# Gel point of a trifunctional sol with loops

## One unit, two onward groups

I want the smallest network model in which loop formation delays gelation, for a highly diluted sol that is to become a low-permittivity film. The sol is a model system of identical units with three reactive groups each. A fraction $p$ of all groups has reacted, and a fraction $w$ of the reacted groups is spent in rings or cages inside one molecule. Both groups of a loop bond count as reacted.

My premises are these:

- Each group independently carries one of three labels: unreacted, with probability $1-p$; loop, with probability $pw$; extending, with probability $p(1-w)$.
- An extending group leads to a unit not met before. A loop group leads to none.
- The sol is infinitely large, and $w$ keeps its value while $p$ rises.
- A gel exists when a randomly chosen unit has a positive probability of belonging to an infinite molecule.

A lone unit with a single loop label has no partner group inside its own molecule. The labels therefore define a branching process and do not draw every finite molecule bond by bond.

I abbreviate the probability of an extending group as

$$q=p(1-w).$$

Now I enter a unit through an extending bond. One of its three groups is used up by the entry, and two are left. This unit with two onward groups is the whole model. It leads on to 0, 1 or 2 new units with probabilities $(1-q)^2$, $2q(1-q)$ and $q^2$. The mean number is

$$m=2q(1-q)+2q^2=2q=2p(1-w).$$

## Closed solution

Let $u$ be the probability that the branch behind an extending bond is finite. Each onward group must either not extend or extend into a finite branch, so

$$u=(1-q+qu)^2 .$$

Moving everything to one side, I can factorise:

$$u-(1-q+qu)^2=(1-u)\left[q^2u-(1-q)^2\right].$$

For $q>0$ the roots are $u=1$ and $u=\left((1-q)/q\right)^2$. For a branching process the probability of a finite branch is the smallest non-negative root. The second root lies below 1 when $q>1/2$. For $q\le 1/2$ the answer is $u=1$, and every branch is finite.

A randomly chosen unit has all three groups available. It belongs to a finite molecule with probability $(1-q+qu)^3$. Above the threshold $1-q+qu=(1-q)/q$, so the gel fraction is

$$G=1-\left(\frac{1-q}{q}\right)^3\quad (q>1/2),\qquad G=0\quad (q\le 1/2).$$

$G$ rises continuously from zero at $q=1/2$. In terms of the conversion, the gel point is

$$p_c=\frac{1}{2(1-w)} .$$

Without loops this is $1/2$, so the loops delay gelation by

$$p_c-\frac12=\frac{w}{2(1-w)} .$$

Since $p$ cannot exceed 1, a gel requires $1-w>1/2$. The trifunctional sol can gel if $w<1/2$, that is, if extending groups outnumber loop groups. At $w=1/2$ complete reaction brings it just to $q=1/2$, where $G$ is still zero.

Below the threshold I also want the mean size of the molecule that contains a randomly chosen unit. Generation $k\ge1$ around that unit holds $3q(2q)^{k-1}$ units on average. Summing the geometric series gives

$$\bar N=1+\frac{3q}{1-2q}=\frac{1+q}{1-2q}\qquad (q<1/2).$$

## Numbers

I take two assumed loop fractions: $w=0.3$ for a moderately diluted sol and $w=0.6$ for a highly diluted one in which loops dominate. The last two columns refer to complete reaction, $p=1$.

| Loop fraction $w$ | Formal $p_c$ | $q$ at $p=1$ | $G$ at $p=1$ |
|---|---|---|---|
| 0.3 | 0.714 | 0.700 | 0.921 |
| 0.6 | 1.25 | 0.400 | 0 |

The first sol gels before the reaction is complete. For the second, the formal gel point lies above 1, so no conversion reaches it. Even with every group reacted, its molecules stay finite, with a mean size $\bar N=7$ units.

The plot below shows the gel fraction $G$ against the conversion $p$ for these two loop fractions and for a sol without loops, with $w$ held fixed along each curve. Without loops $G$ leaves zero at $p=1/2$, and at $w=0.3$ it does so only at $p=0.714$. At $w=0.6$ it stays at zero up to complete reaction.

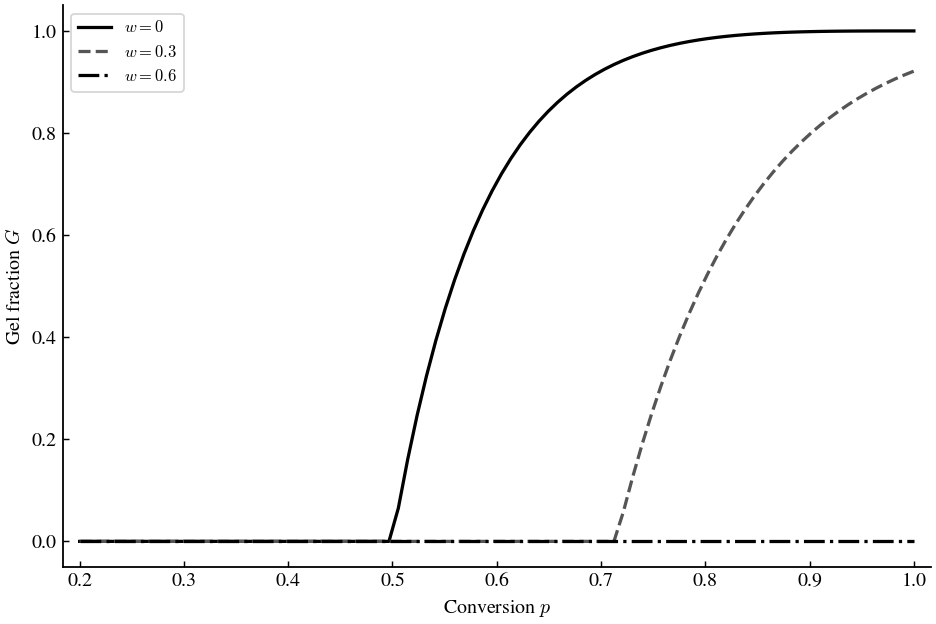

## Comparison with the general statement

For units with $f\ge3$ groups, the entry bond leaves $f-1$ onward groups. The same labels give a mean of $(f-1)p(1-w)$ new units. A branching process of this kind survives with positive probability when its mean exceeds 1, and dies out when the mean is 1 or less. Hence

$$p_c=\frac{1}{(f-1)(1-w)},\qquad \text{no gel at any } p\le1 \text{ if } w\ge\frac{f-2}{f-1}.$$

Setting $f=3$ returns $p_c=1/[2(1-w)]$ and the bound $w\ge1/2$. The two-group model thus reproduces the general statement exactly, including the case of equality.

## What the word "random" carries

To see what independence contributes, I change that one premise. Now every loop joins two groups of the same unit. A fraction $s<1$ of the units has such a loop and keeps one free group; the others keep three. Each free group extends with probability $r$, and extending groups are paired at random across the infinite sol.

Per unit there are $3-2s$ free groups, of which $3(1-s)$ sit on loop-free units. An extending bond therefore enters a loop-free unit with probability $3(1-s)/(3-2s)$ and finds two onward groups there. In a looped unit it finds none. The mean number of new units is

$$m=\frac{6r(1-s)}{3-2s},\qquad r_c=\frac{3-2s}{6(1-s)} .$$

The condition $r_c\le1$ requires $s\le3/4$. As a fraction of all groups, the extending groups at the gel point amount to

$$p(1-w)=\frac{(3-2s)r_c}{3}=\frac{(3-2s)^2}{18(1-s)}=\frac12-\frac{s(3-4s)}{18(1-s)} .$$

With independent labels this quantity is $1/2$. For $0<s<3/4$ it is now smaller, so at equal $w$ the gel point comes earlier. Pairing the wasted groups on the same units leaves more units intact as branch points.

For an assumed $s=0.5$ the gel point is $p=0.778$, with $w=0.429$ at that point. Independent labels with the same $w$ would give $p_c=0.875$.

The bound on $w$ survives the change. The loop groups are a fraction $pw=2s/3$ of all groups, and at the gel point

$$p(1-w)-pw=\frac{(3-4s)^2}{18(1-s)}\ge0 .$$

Beyond the gel point $r$ is larger, which adds extending groups at fixed $s$. Every gelled state of this second model therefore also has $w<1/2$. For these two trifunctional models, the position of the gel point depends on how loops are distributed over the units, while the requirement that extending groups outnumber loop groups is the same.